\section*{Evaporation over a condensation barrier: comments on the response to a change}

\textbf{The result.} A molecule that meets a flat surface sticks if its normal energy $E_n=E\cos^2\theta$ exceeds $E_0$, and is reflected otherwise. Here $E$ is the translational energy in the gas and $\theta$ the angle from the surface normal. With $\varepsilon=E_0/kT$ and $u=\varepsilon/\cos^2\theta$, the molecules that desorb at temperature $T$ obey
\begin{equation}
a=e^{-\varepsilon},\qquad \langle E\rangle=2kT+E_0,\qquad
\frac{dJ}{d\Omega}=\frac{J_e}{\pi}\cos\theta\,(1+u)\,e^{-u}.
\end{equation}
The evaporation coefficient $a=J/J_e$ compares the desorbing flux $J$ with the flux $J_e=p_e/\sqrt{2\pi mkT}$ that strikes the surface in equilibrium, where $p_e$ is the equilibrium pressure and $m$ the molecular mass.

\textbf{The question.} In a model of H$_2$ desorbing from Si(100), the surface is at 800~K and the barrier has the assumed height $E_0=$ 0.2~eV. How do $a$, the mean energy and the angular law respond if

(i) the surface is heated to 900~K;

(ii) the barrier is lowered instead, to $E_0T/T'$, where $T'$ is the temperature in (i);

(iii) H$_2$ is replaced by D$_2$ with the same barrier;

(iv) the detector is turned from the normal to 45$^\circ$?

Each change starts from the reference state, and the coverage is held fixed.

\subsection*{Comments on the derivation}

\paragraph{At ``detailed balance''.} The gas is ideal and classical, no magnetic field acts, and sticking does not depend on parallel motion or internal state. In equilibrium, each sticking event is matched by a desorption event with reversed velocity. The desorbing flux is therefore the Maxwellian flux multiplied by the sticking probability. It remains the same when the gas is removed, provided that the adsorbed layer keeps its coverage and its thermal distribution at $T$.

\paragraph{At ``$2kT+E_0$''.} The flux carries a factor $v_n$, and $v_n\,dv_n\propto dE_n$. The normal energy is thus distributed as $e^{-E_n/kT}dE_n$, cut off below $E_0$:
\begin{equation}
a=\int_{E_0}^{\infty}e^{-E_n/kT}\,\frac{dE_n}{kT}=e^{-\varepsilon},\qquad
\langle E_n\rangle=E_0+kT.
\end{equation}
The two parallel directions are untouched by the cut and add $kT/2$ each. The sum is $2kT+E_0$.

\paragraph{At ``$(1+u)e^{-u}$''.} Per unit solid angle, the Maxwellian flux is proportional to $\cos\theta\,E\,e^{-E/kT}dE$. At angle $\theta$ the condition $E_n>E_0$ reads $E>E_0/\cos^2\theta=u\,kT$. With $x=E/kT$,
\begin{equation}
\int_u^\infty x\,e^{-x}dx=(1+u)e^{-u},\qquad
\langle E\rangle_\theta=kT\,\frac{\int_u^\infty x^2e^{-x}dx}{\int_u^\infty x\,e^{-x}dx}
=kT\left(2+\frac{u^2}{1+u}\right).
\end{equation}
The second expression is the mean energy at one angle, whereas $2kT+E_0$ is the mean over the whole hemisphere. Along the normal $u=\varepsilon$, and the mean lies below $2kT+E_0$ by $kT\varepsilon/(1+\varepsilon)$.

\paragraph{At ``peaked along the normal''.} A single number for the sharpness follows from small angles. There $u\approx\varepsilon(1+\theta^2)$, and since $d\ln[(1+u)e^{-u}]/du=-u/(1+u)$,
\begin{equation}
\ln\frac{(dJ/d\Omega)_\theta}{(dJ/d\Omega)_0}\approx-\frac{n\,\theta^2}{2},\qquad
n=1+\frac{2\varepsilon^2}{1+\varepsilon}.
\end{equation}
To this order the law is $\cos^n\theta$. Because $dn/d\varepsilon=2\varepsilon(2+\varepsilon)/(1+\varepsilon)^2>0$, a larger $\varepsilon$ means a sharper peak, and $\varepsilon=0$ returns the cosine law.

The angle $\theta$ is varied in the figure, which compares the full angular law, normalised to its value along the normal, with $\cos^n\theta$ and the cosine law, for fixed $T=$ 800~K and $E_0=$ 0.2~eV, where $n=$ 5.31. Near the normal the full law and $\cos^n\theta$ coincide; farther out the full law falls off faster, and both stay below the cosine law.

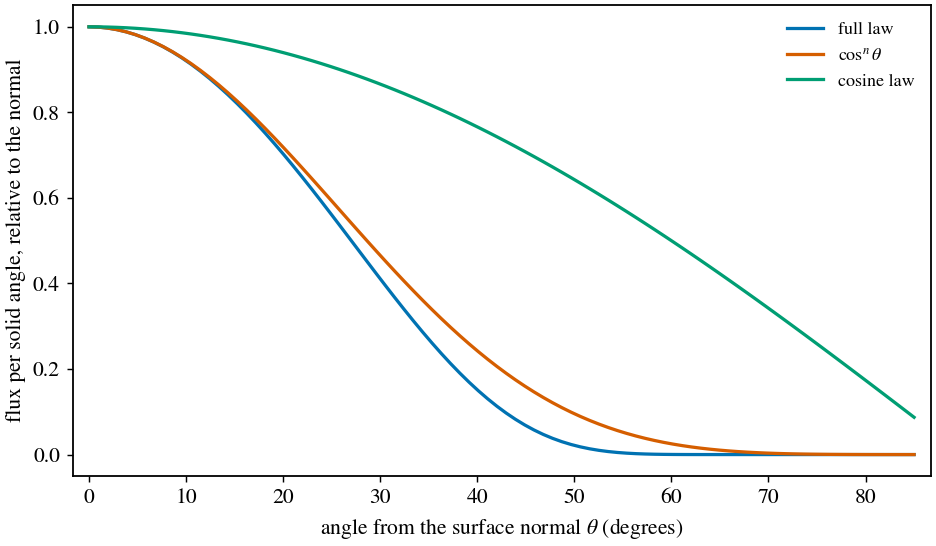

\subsection*{Predictions by reasoning}

\paragraph{(i) Heating.} The ratio $\varepsilon$ falls, so $a$ rises and the peak broadens. The mean energy rises by $2k$ per kelvin, because the contribution $E_0$ stays fixed.

\paragraph{(ii) Lower barrier.} The new barrier gives the same $\varepsilon$ as the heating. Hence $a$ and the normalised angular law change exactly as in (i). The mean energy, however, now \emph{falls}, by the full reduction of $E_0$. The sign of the energy shift therefore distinguishes two changes that the angular law cannot tell apart.

\paragraph{(iii) Heavier isotope.} Neither $\varepsilon$ nor $u$ contains the mass. The coefficient, the energies and the normalised angular law stay put. Speeds at given energy fall as $m^{-1/2}$, and so does the flux if $p_e$ is held fixed.

\paragraph{(iv) Turned detector.} The threshold in total energy rises from $E_0$ to $E_0/\cos^2\theta$. Fewer molecules arrive per solid angle, and they are faster. The mean excess above threshold is
\begin{equation}
\langle E\rangle_\theta-u\,kT=kT\left(1+\frac{1}{1+u}\right),
\end{equation}
which shrinks as $u$ grows. The mean energy thus rises by less than the threshold does, and the shortfall is smaller than $kT$.

\subsection*{Predictions by calculation}

In the reference state $\varepsilon=$ 2.90. The first three changes give:

\begin{center}
\begin{tabular}{lccccc}
State & $T$ (K) & $E_0$ (meV) & $a$ & $\langle E\rangle$ (meV) & $n$\\
\hline
Reference & 800 & 200 & 0.0550 & 338 & 5.31\\
(i) Heated & 900 & 200 & 0.0759 & 355 & 4.72\\
(ii) Lower barrier & 800 & 178 & 0.0759 & 316 & 4.72\\
(iii) D$_2$ & 800 & 200 & 0.0550 & 338 & 5.31
\end{tabular}
\end{center}

\paragraph{On (i) and (ii).} In both cases $a$ grows by the factor
\begin{equation}
\frac{a'}{a}=\exp\!\left[\frac{E_0}{k}\left(\frac1T-\frac1{T'}\right)\right],
\end{equation}
which is 1.38. The mean energy moves by $+$17.2~meV on heating and by $-$22.2~meV on lowering the barrier.

The factor $a'/a$ is not yet the change of the flux. In (i), $J=aJ_e$ also contains $p_e(T)$, which the sticking law does not supply. In (ii), if $p_e$ is held fixed, $J_e$ is unchanged and the flux grows by this same factor.

\paragraph{On (iii).} With masses of 2.016~amu for H$_2$ and 4.028~amu for D$_2$, the root-mean-square speed of the desorbing flux, $\sqrt{2\langle E\rangle/m}$, falls from 5.69 to 4.02~km/s. At fixed $p_e$ the flux falls to 0.707 of its former value.

\paragraph{On (iv).} Let the detector accept a fixed small solid angle and see the whole emitting patch. Its signal, counted as molecules per unit time, changes by
\begin{equation}
\frac{(dJ/d\Omega)_\theta}{(dJ/d\Omega)_0}
=\cos\theta\,\frac{1+u}{1+\varepsilon}\,e^{-(u-\varepsilon)},
\end{equation}
which is 0.0678 at 45$^\circ$, against 0.707 for the cosine law. The mean energy rises from 287 to 479~meV. This rise of 192~meV stays below the threshold's rise of 200~meV, as predicted. The hemisphere mean of 338~meV lies between the two angular values.